\section{Oxide regrowth under a slowly lost passivation layer}

A cobalt surface leaves an acid step covered by carboxylate. While the surface waits in an oxidising ambient, the carboxylate is lost site by site, and each exposed site starts to grow oxide. The mean oxide thickness after a waiting time $t$ is
\begin{equation}
h(t)=r\left[t-\frac{1-e^{-kt}}{k}\right],
\label{eq:result}
\end{equation}
where $k$ is the rate at which a covered site loses its protection and $r$ is the growth rate of oxide on an exposed site. This page derives the formula from a short list of premises, finds its early and late forms, and shows how to use it to set a waiting time.

\subsection{Premises and conventions}

The clock starts at the end of the acid step, $t=0$. The surface is divided into $N$ sites of equal area, and each site is either covered or exposed. The model rests on five premises.

\begin{enumerate}
\item At $t=0$ every site is covered and carries no oxide.
\item A site that is still covered at time $t$ becomes exposed during the next short interval $\delta$ with probability $k\delta+o(\delta)$. The rate $k>0$ is the same for all sites and constant in time. Here $o(\delta)$ stands for terms that vanish faster than $\delta$.
\item Different sites lose their protection independently, and an exposed site is not covered again.
\item No oxide grows on a covered site.
\item On an exposed site the oxide thickens at the constant rate $r>0$, whatever its present thickness and whatever its neighbours do.
\end{enumerate}

Thickness means the thickness of the oxide itself, not the depth of metal consumed. The mean $h$ is taken over all sites, including those with no oxide. With this convention the expected oxide volume on an area $A$ is $Ah$. If the next acid step removes all of the oxide and no metal, $Ah$ is also the expected oxide volume which that step removes.

\subsection{How long a site stays covered}

Let $S$ be the time at which a given site becomes exposed, and let $\theta(t)$ be the probability that the site is still covered at time $t$, so that $\theta(t)=P(S>t)$. To be covered at $t+\delta$, the site has to be covered at $t$ and then survive the interval $\delta$. Premise 2 gives
\begin{equation}
\theta(t+\delta)=\theta(t)\left[1-k\delta+o(\delta)\right].
\end{equation}
Subtract $\theta(t)$, divide by $\delta$ and let $\delta$ go to zero:
\begin{equation}
\frac{d\theta}{dt}=-k\theta .
\label{eq:loss}
\end{equation}
To solve this equation, multiply $\theta$ by $e^{kt}$ and differentiate:
\begin{equation}
\frac{d}{dt}\left(\theta e^{kt}\right)=\left(\frac{d\theta}{dt}+k\theta\right)e^{kt}=0 .
\end{equation}
The product $\theta e^{kt}$ is therefore constant. Premise 1 sets $\theta(0)=1$, so the constant is 1 and
\begin{equation}
\theta(t)=e^{-kt}.
\label{eq:theta}
\end{equation}
The probability that exposure has happened by time $s$ is $1-e^{-ks}$. Its derivative is the probability density of the exposure time,
\begin{equation}
f(s)=k e^{-ks},\qquad s\ge 0 .
\label{eq:density}
\end{equation}
The mean exposure time is $\int_0^\infty s f(s)\,ds=1/k$. We call it the protection time and write $\tau=1/k$.

\subsection{Mean thickness by averaging over exposure times}

Consider one site, exposed at time $s$. If $s<t$, it has been growing oxide for a time $t-s$, and premises 4 and 5 give it a thickness $r(t-s)$. If $s\ge t$, its thickness is zero. The average over exposure times therefore runs from 0 to $t$:
\begin{equation}
h(t)=\int_0^t r(t-s)\,k e^{-ks}\,ds .
\label{eq:average}
\end{equation}
Integrate by parts. Differentiate the factor $r(t-s)$, which gives $-r$, and integrate the factor $ke^{-ks}$, which gives $-e^{-ks}$:
\begin{equation}
h(t)=\left[-r(t-s)e^{-ks}\right]_{0}^{t}-r\int_0^t e^{-ks}\,ds .
\end{equation}
The bracket vanishes at $s=t$ and equals $-rt$ at $s=0$, so the boundary term contributes $+rt$. The remaining integral is $(1-e^{-kt})/k$. Together they give
\begin{equation}
h(t)=rt-\frac{r}{k}\left(1-e^{-kt}\right),
\end{equation}
which is equation~\eqref{eq:result}.

All sites obey the same premises, so each has this expected thickness. The expectation of a sum is the sum of the expectations, and hence the average over $N$ sites has the expectation $h(t)$ as well. This step does not need independence. Independence enters below, when we ask how far one surface can scatter about $h$.

\subsection{The same result from a growth balance}

A second route checks the first. At time $t$ the expected fraction of exposed sites is $1-\theta(t)$. Exposed sites thicken at rate $r$ and covered sites do not thicken, so the mean grows at the rate
\begin{equation}
\frac{dh}{dt}=r\left(1-e^{-kt}\right),\qquad h(0)=0 .
\label{eq:balance}
\end{equation}
Integration from 0 to $t$ gives $rt-(r/k)(1-e^{-kt})$ again. The balance also shows what the two terms mean. The term $rt$ is the oxide that a surface bare from the start would carry. The subtracted term is $r$ times the mean time for which a site was covered during the wait, because
\begin{equation}
\int_0^t\theta(s)\,ds=\frac{1-e^{-kt}}{k}.
\end{equation}

\subsection{One curve for all rates}

Measure time in units of the protection time, $x=kt$. Equation~\eqref{eq:result} becomes
\begin{equation}
h=\frac{r}{k}\,\Phi(x),\qquad \Phi(x)=x-1+e^{-x}.
\label{eq:scaled}
\end{equation}
The length $r/k$ is the oxide that an exposed site grows in one protection time. The function $\Phi$ has no parameters, and its first two derivatives are $\Phi'(x)=1-e^{-x}$ and $\Phi''(x)=e^{-x}$.

\subsubsection*{Early times}

For $u\ge 0$ we have $1-u\le e^{-u}\le 1$. Since $\Phi(0)=\Phi'(0)=0$, integrating $\Phi''$ twice from zero keeps the inequalities and gives
\begin{equation}
\frac{x^2}{2}-\frac{x^3}{6}\le\Phi(x)\le\frac{x^2}{2}.
\label{eq:bounds}
\end{equation}
Multiply by $r/k$ and put $x=kt$. The leading form for $kt\to 0$ is
\begin{equation}
h(t)\simeq\frac{1}{2}\,rk\,t^2 .
\label{eq:early}
\end{equation}
The square has a simple origin. The exposed fraction grows as $kt$, and the exposed sites have on average been growing for half of the elapsed time. The bounds also control the error: the quadratic form is never below $h$, and it exceeds $h$ by at most a fraction $kt/3$ of its own value.

\subsubsection*{Late times}

For $kt\to\infty$ the exponential vanishes, and $h$ approaches the straight line
\begin{equation}
h_{\mathrm{late}}(t)=r\left(t-\frac{1}{k}\right).
\end{equation}
The slope is that of a bare surface, and the line meets the time axis at $t=1/k$. The passivation thus delays the late growth by one protection time. The difference $h-h_{\mathrm{late}}=(r/k)e^{-kt}$ is positive, so the curve approaches the line from above.

The early and late forms are the two limits of the single curve $\Phi(kt)$, and the figure shows all three against $kt$, with thickness in units of $r/k$, so that no rate has to be fixed. The full result starts along the parabola, falls below it and then closes in on the straight line from above. Before the line crosses the time axis it is negative and only an extrapolation, not a thickness.

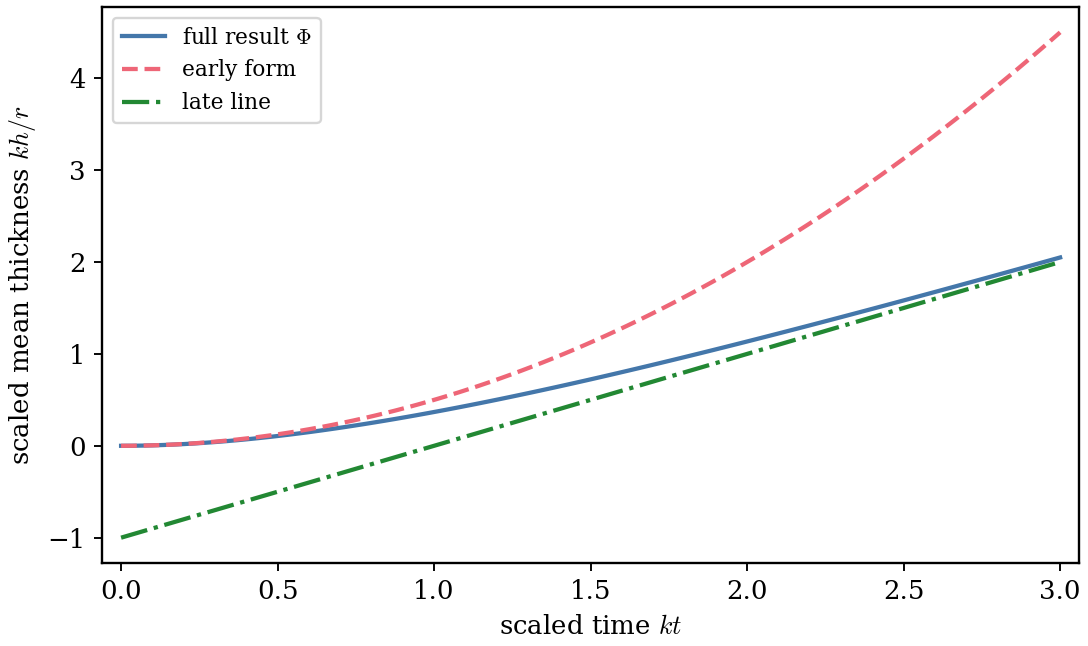

\subsection{How the oxide is spread over the sites}

The mean hides a wide spread. A fraction $e^{-kt}$ of the sites is expected to have no oxide. For the others, a thickness $z$ corresponds to the exposure time $s=t-z/r$. A change $dz$ corresponds to a time interval of length $dz/r$, so the density of thickness is
\begin{equation}
p(z)=\frac{k}{r}\,e^{-k(t-z/r)},\qquad 0<z<rt .
\end{equation}
It rises with $z$, because the loss of carboxylate is fastest at the start, when most sites are still covered. Its integral over $z$ is $1-e^{-kt}$, the expected exposed fraction.

The mean thickness given that a site is exposed follows when we divide $h$ by this fraction:
\begin{equation}
h_{\mathrm{exp}}=\frac{h}{1-e^{-kt}}
=rt\left[\frac{1}{1-e^{-x}}-\frac{1}{x}\right].
\label{eq:exposed}
\end{equation}

For the variance we need the mean square thickness,
\begin{equation}
m_2(t)=\int_0^t r^2(t-s)^2\,ke^{-ks}\,ds .
\end{equation}
Differentiate with respect to $t$. The upper limit contributes nothing, since the integrand vanishes there, and the rest is $2r$ times the integral in equation~\eqref{eq:average}. Hence $dm_2/dt=2rh$. With $m_2(0)=0$ this integrates to
\begin{equation}
m_2=2\left(\frac{r}{k}\right)^2\int_0^x\Phi(u)\,du
=\left(\frac{r}{k}\right)^2\left(x^2-2x+2-2e^{-x}\right).
\end{equation}
Subtract $h^2=(r/k)^2(x-1+e^{-x})^2$. The terms in $x^2$, $x$ and $e^{-x}$ cancel, and the variance of the thickness at one site is
\begin{equation}
\sigma^2=\left(\frac{r}{k}\right)^2\left(1-2xe^{-x}-e^{-2x}\right).
\label{eq:variance}
\end{equation}
Here premise 3 does its work. For independent sites the variances add, so the average over $N$ sites has the variance $\sigma^2/N$. The site-to-site spread $\sigma$ stays, while the scatter of the surface average falls as $1/\sqrt N$.

\subsection{Which rate matters}

Define the apparent growth exponent $n$ as the slope of $\ln h$ against $\ln t$ at fixed $r$ and $k$. From equation~\eqref{eq:scaled},
\begin{equation}
n(x)=\frac{x\Phi'(x)}{\Phi(x)}=\frac{x(1-e^{-x})}{x-1+e^{-x}} .
\label{eq:exponent}
\end{equation}
Comparison with equation~\eqref{eq:exposed} shows that $1/n=h_{\mathrm{exp}}/(rt)$. The derivative of $1/n$ is
\begin{equation}
\frac{d}{dx}\left(\frac1n\right)=\frac{1}{x^2}-\frac{e^{-x}}{(1-e^{-x})^2}
=\frac{1}{x^2}-\frac{1}{4\sinh^2(x/2)} .
\end{equation}
It is positive, because $\sinh(x/2)>x/2$ for $x>0$. So $n$ falls steadily, from 2 for $x\to0$ to 1 for $x\to\infty$.

The exponent also tells how $h$ responds to the two rates. At fixed $t$ and $k$, $h$ is proportional to $r$. At fixed $t$ and $r$, the prefactor $1/k$ lowers the slope by one:
\begin{equation}
\frac{\partial\ln h}{\partial\ln r}=1,\qquad
\frac{\partial\ln h}{\partial\ln k}=n-1 .
\label{eq:sensitivity}
\end{equation}
Early on, $n-1$ is close to 1, and a small fractional change in $k$ counts as much as the same change in $r$. Late on, $n-1$ goes to zero, and the loss rate hardly affects the relative thickness.

\subsection{Finding both rates from two readings}

In the early form~\eqref{eq:early} the rates enter as the product $rk$, so a fit to that form cannot separate them. The full curve can. Take the mean thickness at $t$ and at $2t$ and form the ratio
\begin{equation}
q=\frac{h(2t)}{h(t)}=\frac{2x-1+e^{-2x}}{x-1+e^{-x}} .
\label{eq:ratio}
\end{equation}
The growth rate $r$ has dropped out. The slope of $\ln q$ against $\ln x$ is $n(2x)-n(x)$, which is negative because $n$ falls. The ratio thus decreases steadily from 4 for $x\to0$ to 2 for $x\to\infty$, and each value between these limits belongs to one $x$. The rates follow as
\begin{equation}
k=\frac{x}{t},\qquad r=\frac{k\,h(t)}{\Phi(x)} .
\end{equation}
Within the premises a ratio outside the range from 2 to 4 cannot occur. If error-free readings of the mean give such a ratio, at least one premise is false.

\subsection{Longest wait for a given oxide limit}

Suppose the mean oxide must not exceed a limit $h_*>0$. Write $y=kh_*/r$. The longest wait $t_*=x_*/k$ satisfies
\begin{equation}
x_*-1+e^{-x_*}=y .
\end{equation}
There is one positive solution, since $\Phi$ starts at zero, increases and grows without bound. To find it, set $w=x_*-1-y$. The condition then reads $w=-e^{-x_*}=-e^{-(1+y)}e^{-w}$, or
\begin{equation}
we^{w}=-e^{-(1+y)} .
\end{equation}
The Lambert function $W$ is defined by $W(a)e^{W(a)}=a$. Because $w=-e^{-x_*}$ lies between $-1$ and 0, its principal branch $W_0$ applies, and
\begin{equation}
t_*=\frac1k\left[1+y+W_0\!\left(-e^{-(1+y)}\right)\right].
\label{eq:wait}
\end{equation}
A quick estimate comes from the early form, $t_{\mathrm q}=\sqrt{2h_*/(rk)}$. By equation~\eqref{eq:bounds} the true mean at $t_{\mathrm q}$ is at most $h_*$. The estimate therefore errs on the safe side, $t_{\mathrm q}\le t_*$.

\subsection{Numerical illustration: cobalt after the acid step}

Take a model cobalt surface that is fully covered by carboxylate when the acid step ends. We assume a protection time $\tau=1/k=2000$ s and an oxide growth rate $r=0.001$ nm/s on exposed sites. Both are assumed parameters, so the results belong to the model and are not measured properties of cobalt. The surface waits for $t=1800$ s before the next step.

The scaled time is $x=t/\tau=0.900$, and the expected covered fraction is $e^{-x}=0.407$. The length scale is $r\tau=2$ nm. Equation~\eqref{eq:scaled} gives
\begin{equation}
h=r\tau\left(x-1+e^{-x}\right)=0.613\ \mathrm{nm}.
\end{equation}
A surface bare from the start would carry $rt=1.80$ nm. The early form gives 0.810 nm, which is above $h$, as the bounds require.

The exposed sites carry 1.03 nm on average, and the site-to-site standard deviation over all sites is 0.641 nm. The apparent exponent is $n=1.74$. By equation~\eqref{eq:sensitivity}, a small fractional change in $k$ therefore changes $h$ by 0.742 times that fraction.

Now let the limit on the mean oxide be $h_*=0.3$ nm. The wait above exceeds what this limit allows. Equation~\eqref{eq:wait}, with $y=0.150$, gives the longest permitted wait
\begin{equation}
t_*=1210\ \mathrm{s},
\end{equation}
and the quick estimate gives the shorter time $t_{\mathrm q}=1100$ s.